Monomer-limited etching by a dimerising carboxylic acid

A carboxylic acid vapour contains single molecules (monomers, index m) and hydrogen-bonded pairs (dimers, index d). The problems below follow the monomer from the pressure gauge to the removal rate of an oxide.

Conventions and premises:
• The vapour is an ideal gas. The pairing reaction m + m ⇌ d is in equilibrium everywhere, including next to the surface.
• K = P_d/P_m² is the dimer constant, a function of temperature with the unit 1/Pa.
• P = P_m + P_d is the total acid pressure. The partial pressure of a carrier gas is not part of it.
• The order of a quantity y in P is n = d ln y/d ln P, the local slope of a log–log plot.
• The abbreviation s = √(1 + 4KP) is used throughout.

PROBLEM 1. Monomer pressure from total pressure

(a) Find P_m as a function of K and P. (b) At which P are half of the gas particles dimers?

Solution.
(a) Inserting P_d = K P_m² into the total pressure gives

K P_m² + P_m − P = 0.

The product of the two roots is −P/K, which is negative, so exactly one root is positive:

P_m = ½(s − 1)/K.

Multiplying numerator and denominator by s + 1 and using s² − 1 = 4KP gives a second form,

P_m = 2P/(1 + s).

This form shows directly that P_m → P when K → 0. It also avoids the difference of two nearly equal numbers when KP is small. The dimer pressure is the remainder:

P_d = P − P_m = P (s − 1)/(s + 1).

(b) Half of the particles are dimers when (s − 1)/(s + 1) = 1/2, hence s = 3 and KP = 2. The total pressure is then twice 1/K, and the two partial pressures are both 1/K. Each dimer holds two acid molecules, so two thirds of the acid is then bound in dimers.

PROBLEM 2. From first order to half order

A removal rate is r = k P_m, with k independent of pressure. (a) Find the two limiting laws. (b) Find the order at any P. (c) Where is the order 3/4? (d) Compare the half-order law with the full one at KP = 25.

Solution.
(a) For KP → 0, s → 1 and P_m → P, so r → kP. For KP → ∞, s approaches 2√(KP), and

P_m → √(P/K) − ½/K.

The first term grows with P and the second does not, so the leading law is r → k√(P/K).

(b) Differentiating P = P_m + K P_m² gives dP/dP_m = 1 + 2P_m K = s. Therefore

n = (P/P_m)(dP_m/dP) = P/(P_m s) = (1 + s)/(2s) = ½(1 + 1/s).

Since s rises steadily with P, the order falls steadily from 1 towards 1/2. At every finite positive KP it lies between these two values.

(c) n = 3/4 requires s = 2, hence

P* = 3/(4K).

At this pressure K P_m = ½ and K P_d = ¼. P* marks the middle of the change of order.

(d) At KP = 25 the order is 0.550. The full monomer pressure is 0.905 times the half-order value √(P/K). The offset −½/K accounts for the difference: a slope near 1/2 does not by itself make the half-order formula accurate in magnitude.

The plot below shows the monomer pressure, to which the rate is proportional, against the total pressure, both multiplied by K at fixed temperature. The full result leaves the first-order line and approaches the half-order line from below, staying under both throughout. The vertical line marks P*, where the local slope is 3/4.

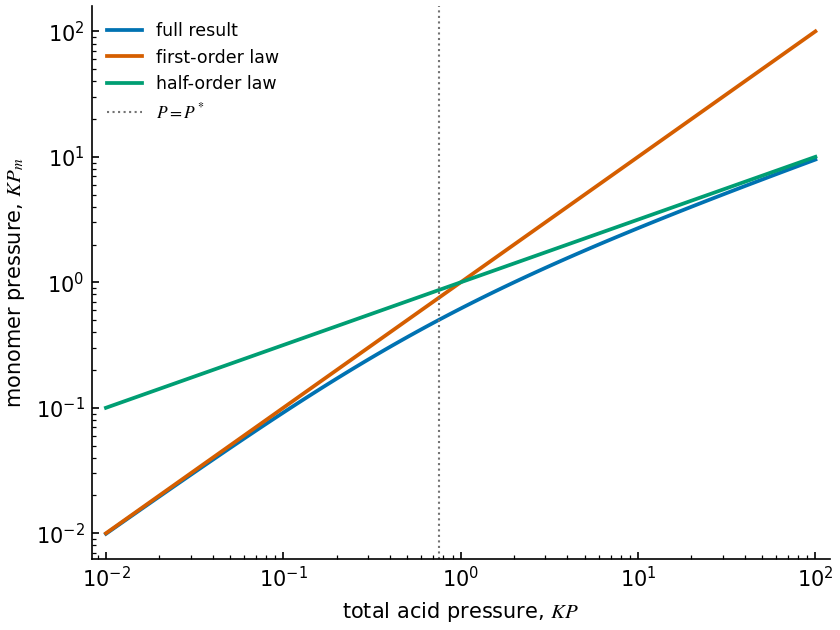

PROBLEM 3. What k contains, and what inert dimers imply

Let the oxide be Fe₂O₃ and let the acid be propionic acid. The assumed removal reaction is

Fe₂O₃ + 6 C₂H₅COOH → 2 Fe(C₂H₅COO)₃ + 3 H₂O,

with both products leaving the surface. A monomer that strikes the surface is consumed with probability γ, independent of pressure. (a) Express the removal rate in thickness per time. (b) Suppose that dimers react too, so that r = k(P_m + b P_d) with 0 < b < 1. What becomes of the order?

Solution.
(a) The monomer density is P_m/(k_B T). For a Maxwell distribution, the mean of the velocity component towards the surface, with receding molecules counted as zero, is √(k_B T/(2πm)), where m is the monomer mass. The product is the flux

J = P_m/√(2πm k_B T).

Six consumed monomers remove one Fe₂O₃ unit. With n_f such units per volume of oxide,

r = γJ/(6n_f) = k P_m, k = γ/(6n_f √(2πm k_B T)).

The rate is first order in monomer because γ does not depend on pressure.

(b) Let x = K P_m. Then P = (x + x²)/K and r = (k/K)(x + b x²). Dividing the logarithmic derivatives gives

n = (1 + x)(1 + 2bx)/[(1 + 2x)(1 + bx)].

For b = 0 this is (1 + x)/(1 + 2x), the result of Problem 2 with s = 1 + 2x. For b > 0 the limit x → ∞ is n = 1, because dimers then carry the reaction and P_d approaches P.

The minimum follows from

d ln n/dx = (1 − b)(2b x² − 1)/[(1 + x)(1 + 2x)(1 + bx)(1 + 2bx)].

This is negative below x = 1/√(2b) and positive above it. For an assumed b = 0.01, the lowest order is 0.568, reached at K P_m = 7.07. The approach to half order at high pressure thus rests on the premise that dimers do not react.

PROBLEM 4. A dose is not a pressure

A charge volume is filled with acid vapour to P = 800 Pa. A valve then opens, and the vapour expands at constant temperature into four times the volume, without loss. The assumed dimer constant is K = 0.002 1/Pa. Find the new monomer and total pressures.

Solution.
Expansion conserves the number of acid molecules, with each dimer counted twice. The number of gas particles changes when dimers split. The quantity to divide by four is therefore

Q = P_m + 2P_d,

the pressure the acid would have if all dimers were split. Inserting P_d = K P_m² gives 2P_m² K + P_m − Q = 0, with the positive root

P_m = (√(1 + 8KQ) − 1)/(4K).

Before expansion, Problem 1 gives P_m = 430 Pa and P_d = 370 Pa, so Q = 1170 Pa. Afterwards Q = 292 Pa, which gives

P_m = 173 Pa, P_d = 59.8 Pa, P = 233 Pa.

Boyle's law applied to the total pressure would give 200 Pa. The actual pressure is higher because dimers split during expansion. The monomer pressure, and with it the removal rate, falls by a factor of 2.49 instead of 4.

Against the dose variable Q the order is ½(1 + 1/√(1 + 8KQ)). It has the same limits, 1 and 1/2, but its midpoint is at KQ = 3/8. A log–log plot therefore needs a label stating whether its axis is total pressure or amount of acid per volume.

PROBLEM 5. Apparent activation energy

Gas and wafer share the temperature T. The reaction probability follows γ ∝ exp(−E/(RT)). Dimer formation releases the enthalpy D per mole of dimers, with D independent of temperature. Find the apparent activation energy E_app = −R d ln r/d(1/T) at fixed P.

Solution.
Three factors of r depend on temperature.

Reaction probability: −R d ln γ/d(1/T) = E.

Flux factor: T^(−1/2) contributes −RT/2.

Monomer pressure: differentiating P_m + K P_m² = P at fixed P gives

(1 + 2P_m K) dP_m + P_m² dK = 0,

so that

d ln P_m/d ln K = −P_m K/(1 + 2P_m K) = −(s − 1)/(2s).

The van 't Hoff equation for a reaction that releases D reads d ln K/d(1/T) = D/R. The monomer pressure therefore contributes +D(s − 1)/(2s). The sum is

E_app = E − RT/2 + D(s − 1)/(2s).

In the limit KP → 0 the last term vanishes. For KP → ∞ it becomes D/2, since freeing one monomer costs half the enthalpy of a dimer. Using n = ½(1 + 1/s), the last term is also D(1 − n). For known D, the order thus fixes the dimer contribution to the apparent activation energy.

PROBLEM 6. Reading K from removal rates

A made-up series on a model oxide gives 0.02 nm/s at 100 Pa and 0.08 nm/s at 600 Pa, at one temperature. (a) Find k and K, assuming monomer-limited removal. (b) Which rate is expected at 1500 Pa? (c) Which rate would site saturation, r = k′P/(1 + aP), predict there from the same two readings?

Solution.
(a) Inserting P_m = r/k into P = P_m + K P_m² and dividing by r gives a straight line:

P/r = 1/k + (K/k²) r.

The ordinate is P/r and the abscissa is r. The intercept gives 1/k, and K = slope/intercept². The two readings yield

slope = 4.17 × 10⁴ Pa s²/nm²,
intercept = 4170 Pa s/nm,
k = 2.40 × 10⁻⁴ nm/(s Pa),
K = 0.00240 1/Pa.

(b) With these values, r = k P_m = 0.146 nm/s.

(c) Saturation gives P/r = 1/k′ + (a/k′)P, a straight line in P instead of r. Extending it through the same readings gives 0.125 nm/s at 1500 Pa.

Two readings fix two parameters in either model and cannot distinguish them. The third pressure separates the predictions. The limits differ as well: the order of the saturating law, 1/(1 + aP), tends to 0, whereas the monomer-limited order tends to 1/2.

PROBLEM 7. Propionic acid on iron oxide

In each cycle of an etch process for iron, an oxidation step forms 2 nm of Fe₂O₃, and propionic acid vapour then removes it. The reaction of Problem 3 applies, with inert dimers. The acid is assumed not to attack the metal. Gas and wafer are at 310 K, the vapour does not condense, and the monomer mass is 74.08 amu.

The model uses these assumed parameters at 310 K:
• K = 0.002 1/Pa
• γ = 10⁻⁶
• n_f = 2 × 10²² 1/cm³

For part (d), the assumed energies are D = 60 kJ/mol and E = 40 kJ/mol. The numerical results belong to this model.

(a) Find the monomer pressure, order, rate and removal time at 50, 200 and 800 Pa. (b) What error results from extending the lowest-pressure rate in proportion to P? (c) Which pressure halves the removal time found at 200 Pa? (d) What does heating to 330 K do at 800 Pa?

Solution.
(a) Problem 3 gives k = 1.45 × 10⁻⁴ nm/(s Pa). With P_m = 2P/(1 + s), n = ½(1 + 1/s), r = kP_m and removal time t = thickness/r:

P = 50 Pa: P_m = 45.8 Pa, n = 0.923, r = 0.00664 nm/s, t = 301 s.
P = 200 Pa: P_m = 153 Pa, n = 0.810, r = 0.0222 nm/s, t = 90.2 s.
P = 800 Pa: P_m = 430 Pa, n = 0.684, r = 0.0623 nm/s, t = 32.1 s.

The midpoint of the change of order is P* = 3/(4K) = 375 Pa, between the second and third settings.

(b) From 50 to 800 Pa the pressure rises by a factor of 16, but the rate rises by 9.39. Proportional scaling predicts a rate 1.70 times too high. An acid step timed by that prediction would end with oxide still on the surface.

(c) Half the time needs twice the monomer pressure. The monomer part of P then doubles, while the dimer part quadruples:

P′ = 2P_m + 4P_d = 2P + 2P_d.

Starting at 200 Pa, where P_d = 46.9 Pa, this gives P′ = 494 Pa. The excess over 2P is the price of dimerisation.

(d) With constant D, the dimer constant at 330 K is

K₂ = K exp[(D/R)(1/T₂ − 1/T₁)] = 4.88 × 10⁻⁴ 1/Pa.

The monomer pressure rises to 615 Pa. Together with the change in γ and the flux factor √(T₁/T₂), the rate becomes 0.221 nm/s, or 3.55 times its former value. The removal time is 9.04 s.

The two rates correspond to a mean apparent activation energy of 53.9 kJ/mol. The local formula of Problem 5 gives 57.7 kJ/mol at 310 K and 49.9 kJ/mol at 330 K, and the mean lies between them. The surface reaction itself has E = 40 kJ/mol. Attributing the whole temperature dependence to the surface would therefore overstate its barrier, because heating also releases monomers from dimers.